HYPERBOLIC DECAY BY SELF-INDUCED DRIFT: COMMENTS STEP BY STEP

Comment 1. The model and its signs.
A charge-coupled device holds a packet of electrons under one gate, 0 ≤ x ≤ L. The end x = 0 is blocked; the end x = L is a sink. The areal density n(x,t) is uniform across the gate width W. The premises are:
(a) the capacitance per area C is constant and local, so the potential at x depends on n at the same x;
(b) without electrons, the channel potential φ₀ is uniform along the gate, so no fringing field acts;
(c) the mobility μ is constant;
(d) diffusion, trapping and generation are left out;
(e) the flux is zero at x = 0, and n = 0 at x = L for t ≥ 0.
The electron charge is −q with q > 0.

Comment 2. Why the packet drives itself.
By (a) and (b), the added charge −qn lowers the channel potential linearly:

φ = φ₀ − qn/C.

The field along the channel is therefore

E = −∂φ/∂x = (q/C) ∂n/∂x.

Electrons drift against the field, with velocity v = −μE. Their number flux per unit width is

J = nv = −(μq/C) n ∂n/∂x.

The minus sign sends electrons from high density to low density. One factor n counts the carriers and the gradient supplies the field, so J is quadratic in the density. This is the origin of the hyperbolic law.

Comment 3. The equation of motion.
Conservation of electrons, ∂n/∂t = −∂J/∂x, gives

∂n/∂t = (μq/C) ∂/∂x (n ∂n/∂x).   (1)

Comment 4. What "separable" means here.
Put ξ = x/L and seek

n(x,t) = n_m g(t) f(ξ), with g(0) = 1 and f(0) = 1.

Then n_m is the initial density at the blocked end. The sink requires f(1) = 0, and f > 0 for 0 ≤ ξ < 1. The ansatz also fixes the initial state: the packet must start with the profile f found below. This is premise (f).

With a prime for the derivative of each function by its own argument, (1) becomes

n_m g′ f = (μq/C)(n_m² g²/L²)(f f′)′.

Division by n_m g² f, allowed for 0 ≤ ξ < 1, gives

g′/g² = [μq n_m/(C L²)] (f f′)′/f.

The left side depends on t alone and the right side on ξ alone, so both are constant. Call the constant value of (f f′)′/f −λ. Then

(f f′)′ = −λf,   (2)
g′ = −g²/t₀, with t₀ = C L²/(λμq n_m).   (3)

Comment 5. Why λ is positive.
Let w = f f′ = (f²)′/2. The flux is proportional to −w, so the blocked end gives w(0) = 0. Suppose λ ≤ 0. Then (2) gives w′ ≥ 0, hence w ≥ 0, and f² could not fall from 1 to 0. Therefore λ > 0. It follows that w′ < 0 for 0 ≤ ξ < 1, so w < 0 for 0 < ξ < 1 and f decreases steadily.

Comment 6. The multiplier that integrates the profile equation.
Multiply w′ = −λf by w = f f′:

w w′ = −λf² f′.

Both sides are derivatives: (w²/2)′ = −(λ/3)(f³)′. Integrate from the blocked end, where w = 0 and f = 1:

w² = (2λ/3)(1 − f³).

Comment 5 selects the negative root:

f f′ = −√(2λ/3) √(1 − f³).   (4)

The constant function f = 1 also satisfies (4), but it violates (2) because λ > 0. The choice w < 0 for 0 < ξ < 1 has excluded it.

Comment 7. How the sink fixes λ.
Separate the variables in (4) and integrate from ξ = 0, where f = 1:

√(2λ/3) ξ = ∫ from f to 1 of s ds/√(1 − s³).   (5)

The integrand diverges at s = 1, but the integral converges: 1 − s³ = (1 − s)(1 + s + s²) ≥ 1 − s, so the integrand is at most 1/√(1 − s), which is integrable.

At ξ = 1, f = 0 and the integral runs from 0 to 1. Substitute p = s³. Then s = p^(1/3), ds = (1/3)p^(−2/3) dp, and s ds = (1/3)p^(−1/3) dp. Hence

∫ from 0 to 1 of s ds/√(1 − s³)
= (1/3) ∫ from 0 to 1 of p^(2/3 − 1) (1 − p)^(1/2 − 1) dp
= B/3,

where B = B(2/3, 1/2) is Euler's beta function, with value 2.5871. Thus √(2λ/3) = B/3, and squaring gives

λ = B²/6.   (6)

With this λ, (5) gives the position ξ for each f between 0 and 1. Position falls steadily as f rises, so the relation defines one profile f(ξ).

Comment 8. The time factor and the result.
Equation (3) is equivalent to

d(1/g)/dt = −g′/g² = 1/t₀.

With g(0) = 1, integration gives 1/g = 1 + t/t₀. The number of electrons under the gate is

N(t) = W L n_m g(t) ∫ from 0 to 1 of f dξ.

The integral does not depend on time and cancels in the ratio N(t)/N(0). With (3) and (6),

N(t)/N(0) = 1/(1 + t/t₀),
t₀ = 6 C L²/(B² μq n_m) = 0.896 × C L²/(μq n_m).   (7)

The dimensions agree: C L² is a capacitance, and μq n_m is a charge per voltage and time, so the quotient is a time.

Comment 9. A finite flux at zero density.
At the sink n = 0, yet electrons leave. Equation (4) resolves this: as f → 0, the product f f′ tends to −B/3. Integrating (f²)′ = 2f f′ back from the sink gives, to leading order,

f² ≈ (2B/3)(1 − ξ).

The density vanishes as a square root and its slope diverges, while their product stays finite. The outflow per unit width is

J(L,t) = μq n_m² g² B/(3 C L).

Comment 10. Peak density and mean density.
The density in (7) is the initial value at the blocked end. If a packet is specified by its mean density n̄ over the gate, the two must be related. Integrate (2) over the gate, using w(0) = 0 and w(1) = −B/3:

∫ from 0 to 1 of f dξ = (B/3)/λ = 2/B.

Hence the initial values obey n̄₀ = 2n_m/B, or n_m = B n̄₀/2. In terms of the mean,

t₀ = 12 C L²/(B³ μq n̄₀).   (8)

This also checks the rate. At t = 0 the outflow divided by the number per unit width is

[μq n_m² B/(3 C L)]/(2 n_m L/B) = μq n_m B²/(6 C L²) = 1/t₀,

as the initial slope of (7) requires.

Comment 11. What the initial filling changes.
A denser packet has a shorter t₀. Since 1 + t/t₀ > t/t₀, the remaining mean density obeys, for t > 0,

n̄(t) = n̄₀/(1 + t/t₀) < n̄₀t₀/t = 12 C L²/(B³ μq t).

The bound does not contain n̄₀. As t/t₀ → ∞, the ratio of n̄(t) to the bound tends to 1, so the late remainder loses its dependence on the initial filling.

Comment 12. The local measure of premise (d).
For nondegenerate electrons at temperature T, the Einstein relation gives the diffusion coefficient D = μk_BT/q. The omitted flux would be −D ∂n/∂x. Dividing the drift flux of Comment 2 by it gives

r = q²n/(C k_BT).

Neglect of diffusion requires r ≫ 1. Since n vanishes at the sink, r vanishes there too. Equation (7) is therefore the solution of the model with diffusion removed, including in the region next to the sink.

Comment 13. Numerical illustration.
Take a packet with initial mean density n̄₀ = 10¹¹ cm⁻² in the profile f. The model gate has an assumed length L = 10 µm, an assumed capacitance C = 3 × 10⁻⁸ F/cm² and an assumed electron mobility μ = 500 cm²/(V s).

Comment 10 gives the density at the blocked end:
n_m = B n̄₀/2 = 1.29 × 10¹¹ cm⁻².

Equation (7) gives the decay time:
t₀ = 2.60 ns.

After t = 10 ns the remaining fraction is
N(t)/N(0) = 1/(1 + t/t₀) = 0.206,
which leaves a mean density of 2.06 × 10¹⁰ cm⁻².

At T = 300 K, the ratio r at the blocked end is 26.7 at the start and 5.51 at this time. Just inside the blocked end, the drift flux thus still exceeds the omitted diffusion flux, by a factor that has fallen in proportion to N. These values belong to the model gate with its assumed parameters. In this model half the packet has left at t = t₀, and 257 ns are needed to bring the remainder down to one hundredth.

The mean density n̄(t) is plotted against time for initial values n̄₀ of 10¹¹, 3 × 10¹¹ and 1 × 10¹² cm⁻², with L, C and μ held at the values of the model gate. The curves start apart and draw together from below towards the bound of Comment 11, which is the same for all three. The denser the initial packet, the sooner its curve approaches the bound.

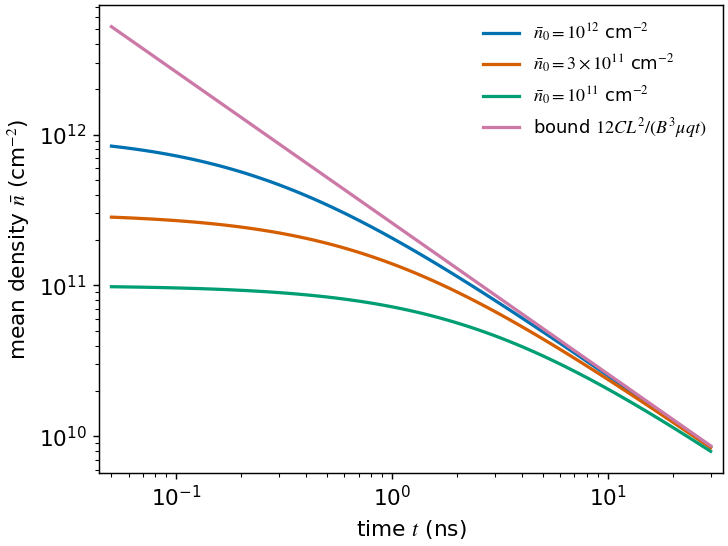

